\section{Thickness and doping sensitivities of a unipolar drift layer}

\subsection{Model and dimensional analysis}

A uniform $n$-type layer of thickness $W$, donor density $N$ and permittivity $\varepsilon$ lies between a blocking junction at $x=0$ and an abrupt $n^+$ substrate at $x=W$. We take the problem as one-dimensional and the donors as fully ionised, use the depletion approximation, and set the built-in voltage and all voltage drops outside the layer to zero. Breakdown is defined by the peak field reaching a value $E_c$ that is independent of $N$ and $W$. In the on state, electrons of density $N$ and constant mobility $\mu$ carry the current through the whole thickness. With $q$ the elementary charge, the resistance times area is
\begin{equation}
R=\frac{W}{q\mu N}.
\label{eq:R}
\end{equation}

By Poisson's equation the field magnitude in the depleted region falls with slope $qN/\varepsilon$. The breakdown voltage $V$ is therefore fixed by $W$, $E_c$ and $qN/\varepsilon$. These four quantities are built from two units, volt and metre, and form two dimensionless groups:
\begin{equation}
V=E_cW f(u),\qquad u=\frac{qNW}{\varepsilon E_c}.
\label{eq:groups}
\end{equation}
Define the sensitivities $S_W=\partial\ln V/\partial\ln W$, $S_N=\partial\ln V/\partial\ln N$ and $S_E=\partial\ln V/\partial\ln E_c$, each with the other parameters fixed. Because $u\propto NW/E_c$,
\begin{equation}
S_N=\frac{uf'(u)}{f(u)},\qquad S_W-S_N=1,\qquad S_E=1-S_N .
\label{eq:sum}
\end{equation}
The last two relations follow from the dimensions, whatever the form of $f$.

At breakdown the field is $E_c(1-ux/W)$ wherever this expression is positive. For $u<1$ it reaches the substrate (punch-through) and its profile is a trapezoid. For $u>1$ it is a triangle ending at $x=W/u$. Integration gives
\begin{equation}
f(u)=\begin{cases}1-u/2, & u\le 1,\\ 1/(2u), & u\ge 1.\end{cases}
\label{eq:f}
\end{equation}
Both $f$ and $f'$ are continuous at the non-punch-through boundary $u=1$. For $u\le1$,
\begin{equation}
S_W=\frac{2(1-u)}{2-u},\qquad S_N=-\frac{u}{2-u},
\label{eq:S}
\end{equation}
and for $u\ge1$, $S_W=0$ and $S_N=-1$.

\subsection{The minimum-resistance design}

At a prescribed $V$, each value of $u$ labels one design:
\begin{equation}
W=\frac{V}{E_c f},\qquad N=uf\,\frac{\varepsilon E_c^2}{qV},\qquad
R=r\,\frac{V^2}{\mu\varepsilon E_c^3},\qquad r=\frac{1}{uf^2}.
\label{eq:design}
\end{equation}
Differentiating $r$ and using \eqref{eq:sum},
\begin{equation}
\frac{d\ln r}{d\ln u}=-1-2S_N=-(S_W+S_N).
\label{eq:slope}
\end{equation}
The sum $S_W+S_N$ equals $(2-3u)/(2-u)$ for $u\le1$ and $-1$ beyond. It changes sign once, from positive to negative, so $R$ has its global minimum at $u=2/3$:
\begin{equation}
W_*=\frac32\,\frac{V}{E_c},\qquad N_*=\frac{4\varepsilon E_c^2}{9qV},\qquad R_*=\left(\frac32\right)^3\frac{V^2}{\mu\varepsilon E_c^3}.
\end{equation}
There $S_W+S_N=0$, while $S_W-S_N=1$. Hence
\begin{equation}
\frac{dV}{V}=\frac12\,\frac{dW}{W}-\frac12\,\frac{dN}{N}\qquad(u=2/3).
\label{eq:main}
\end{equation}
Optimality makes the coefficients equal and opposite, and dimensional scaling at fixed $E_c$ sets their size. They are independent of $V$, $E_c$, $\varepsilon$ and $\mu$. At the boundary, in contrast,
\begin{equation}
\frac{dV}{V}=0\cdot\frac{dW}{W}-\frac{dN}{N}\qquad(u=1).
\end{equation}
The boundary design has $V/W=E_c/2$, $N=\varepsilon E_c^2/(2qV)$ and $r=4$. The optimum thus has $3/4$ of its thickness, $8/9$ of its doping and $0.844$ of its resistance.

\subsection{Limits and crossovers}

\paragraph{Small $u$.} A thin layer, light doping or a large critical field gives $u\ll1$ and a nearly uniform field. Then $V\to E_cW$, with relative correction $-u/2$, and
\begin{equation}
S_W=1-\frac u2+O(u^2),\qquad S_N=-\frac u2+O(u^2),\qquad r=\frac1u+1+\frac{3u}{4}+O(u^2).
\end{equation}
Insensitivity to doping is paid for in resistance, since $r|S_N|\to1/2$.

\paragraph{Large $u$.} A thick layer, heavy doping or a small critical field gives $u>1$. Then $V=\varepsilon E_c^2/(2qN)$ is independent of $W$, and $S_E=2$. The undepleted part of the layer adds resistance without supporting voltage, so $r=4u$.

\paragraph{Just below the boundary.} With $u=1-\eta$ and $0\le\eta\ll1$,
\begin{equation}
S_W=2\eta-2\eta^2+O(\eta^3),\qquad r=4\left[1-\eta+2\eta^2+O(\eta^3)\right].
\end{equation}
The saving in resistance and the sensitivity to thickness both appear at first order in $\eta$.

\paragraph{Near the optimum.} With $u=\tfrac23(1+y)$,
\begin{equation}
S_W=\frac12-\frac{3y}{4}+O(y^2),\qquad \frac{R}{R_*}=1+\frac{3y^2}{4}+O(y^3).
\end{equation}
Sensitivity can be shifted between thickness and doping at first order in $y$ for a second-order cost in resistance.

This trade of sensitivity against resistance is seen over all the regimes when $S_W$, $|S_N|$ and $R/R_*$ are plotted against $u$ at fixed $V$, $E_c$, $\varepsilon$ and $\mu$. The two sensitivities cross with the value $1/2$ at $u=2/3$, exactly where the resistance passes through its shallow minimum. Beyond the boundary $u=1$ they stay at $S_W=0$ and $|S_N|=1$, while the resistance rises linearly.

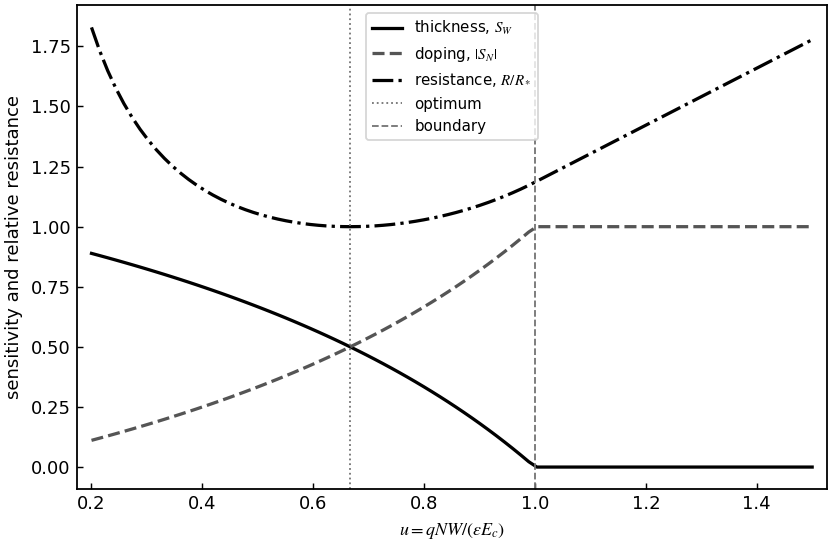

Three crossovers organise these regimes. At $u=1$ the dependence on thickness ends. At $u=2/3$ the larger sensitivity passes from thickness (below) to doping (above). The third is where a punch-through design ceases to have a lower resistance than the boundary design. The condition $r=4$ factorises as $(u-1)(u^2-3u+1)=0$, so $r<4$ in the interval
\begin{equation}
u_1<u<1,\qquad u_1=\frac{3-\sqrt5}{2}=0.382.
\end{equation}

\subsection{Finite tolerances}

Let a design with $u\le1$ and nominal voltage $V_0$ be made with thickness $W(1+a)$ and doping $N(1+b)$. As long as $u(1+a)(1+b)\le1$, equations \eqref{eq:groups} and \eqref{eq:f} give, without truncation,
\begin{equation}
\frac{V}{V_0}=1+S_Wa+S_N\left(b+a^2+2ab+a^2b\right),
\label{eq:finite}
\end{equation}
with the sensitivities taken at the nominal design.

At the optimum, a thickness error alone gives $V/V_0=1+a/2-a^2/2$ up to $a=1/2$, where the voltage saturates at $9V_0/8$. A doping error alone gives $1-b/2$ up to $b=1/2$, and $9/[8(1+b)]$ beyond. Equal errors $a=b$ leave $R$ unchanged and cancel at first order, leaving $1-3a^2/2-a^3/2$ for $(1+a)^2\le3/2$.

At the boundary, excess thickness has no effect on $V$, and a deficit costs the fraction $a^2$. Excess doping costs $b/(1+b)$, from the second branch of \eqref{eq:f}. Taken separately, the two losses are equal at $|a|=\sqrt{b/(1+b)}$.

\paragraph{Bounded errors.} Suppose $|a|,|b|\le t<1$. Since $S_W\ge0$ and $S_N<0$, the lowest voltage occurs at the corner $a=-t$, $b=t$. This multiplies $u$ by $1-t^2$, so \eqref{eq:finite} applies and gives
\begin{equation}
\frac{V_{\min}}{V_0}=(1-t)\left(1+|S_N|t^2\right).
\label{eq:corner}
\end{equation}
The first-order loss is $t$ for every design, because $|S_W|+|S_N|=1$. Raising the nominal voltage at fixed $u$ until $V_{\min}$ meets the rating multiplies the nominal resistance by $(V_0/V_{\min})^2=1+2t+O(t^2)$.

\paragraph{Random errors.} Suppose instead that $a$ and $b$ are independent, with zero means and small standard deviations $\sigma_W$ and $\sigma_N$. To leading order the standard deviation $\sigma_V$ of the voltage obeys
\begin{equation}
\left(\frac{\sigma_V}{V_0}\right)^2=S_W^2\sigma_W^2+(1-S_W)^2\sigma_N^2 .
\label{eq:var}
\end{equation}
With $\rho=\sigma_N/\sigma_W$, this is least at $S_W=\rho^2/(1+\rho^2)$, that is, at
\begin{equation}
u_\sigma=\frac{2}{2+\rho^2}.
\end{equation}
For $\rho\ll1$, $u_\sigma\simeq1-\rho^2/2$ approaches the boundary; for $\rho\gg1$, $u_\sigma\simeq\frac{2}{\rho^2}$ approaches the uniform-field limit. For $\rho=1$ the design of least spread is the design of least resistance, and its spread is $1/\sqrt2$ of that at the boundary. The design of least spread has a higher resistance than the boundary design once $u_\sigma<u_1$, that is, for $\rho>\sqrt{1+\sqrt5}=1.80$.

\subsection{A 600 V silicon epitaxial layer}

Take $V_0=600$~V and $\varepsilon=11.7\,\varepsilon_0$, the compiled static value for silicon (Ioffe Institute). We assume $E_c=250$~kV/cm and $\mu=1400$~cm$^2$/(V\,s), so the results are those of this model layer. For a tolerance $t=5\%$, the table lists the voltage lost through a thickness deficit alone ($\Delta_W$), a doping excess alone ($\Delta_N$) and both together ($\Delta_{WN}$), computed from \eqref{eq:groups} and \eqref{eq:f}.

\begin{center}
\begin{tabular}{ccccccccc}
\hline
$u$ & $W$ & $N$ & $R$ & $S_W$ & $S_N$ & $\Delta_W$ & $\Delta_N$ & $\Delta_{WN}$\\
 & ($\mu$m) & (cm$^{-3}$) & ($\Omega$\,cm$^2$) & & & (V) & (V) & (V)\\
\hline
$1/5$ & $26.7$ & $1.21 \times 10^{14}$ & $0.0981$ & $8/9$ & $-1/9$ & $26.83$ & $3.33$ & $29.84$\\
$2/3$ & $36$ & $2.99 \times 10^{14}$ & $0.0536$ & $1/2$ & $-1/2$ & $15.75$ & $15.00$ & $29.29$\\
$1$ & $48$ & $3.37 \times 10^{14}$ & $0.0635$ & $0$ & $-1$ & $1.50$ & $28.57$ & $28.57$\\
$3/2$ & $72$ & $3.37 \times 10^{14}$ & $0.0953$ & $0$ & $-1$ & $0$ & $28.57$ & $28.57$\\
\hline
\end{tabular}
\end{center}

At the optimum the two separate losses differ by the quadratic term of \eqref{eq:finite}, $V_0t^2/2=0.75$~V. At the boundary it takes a thickness deficit of $21.8\%$ to match the loss from the $5\%$ doping excess. The combined loss lies close to the first-order value $tV_0=30$~V in all four designs. By \eqref{eq:corner}, a layer with $u=2/3$ that blocks $600$~V at its worst corner needs a nominal voltage of $631$~V and $10.5\%$ more nominal resistance. For independent errors with $\sigma_W=\sigma_N=2\%$, equation \eqref{eq:var} gives $\sigma_V=8.49$~V at the optimum and $12$~V at the boundary.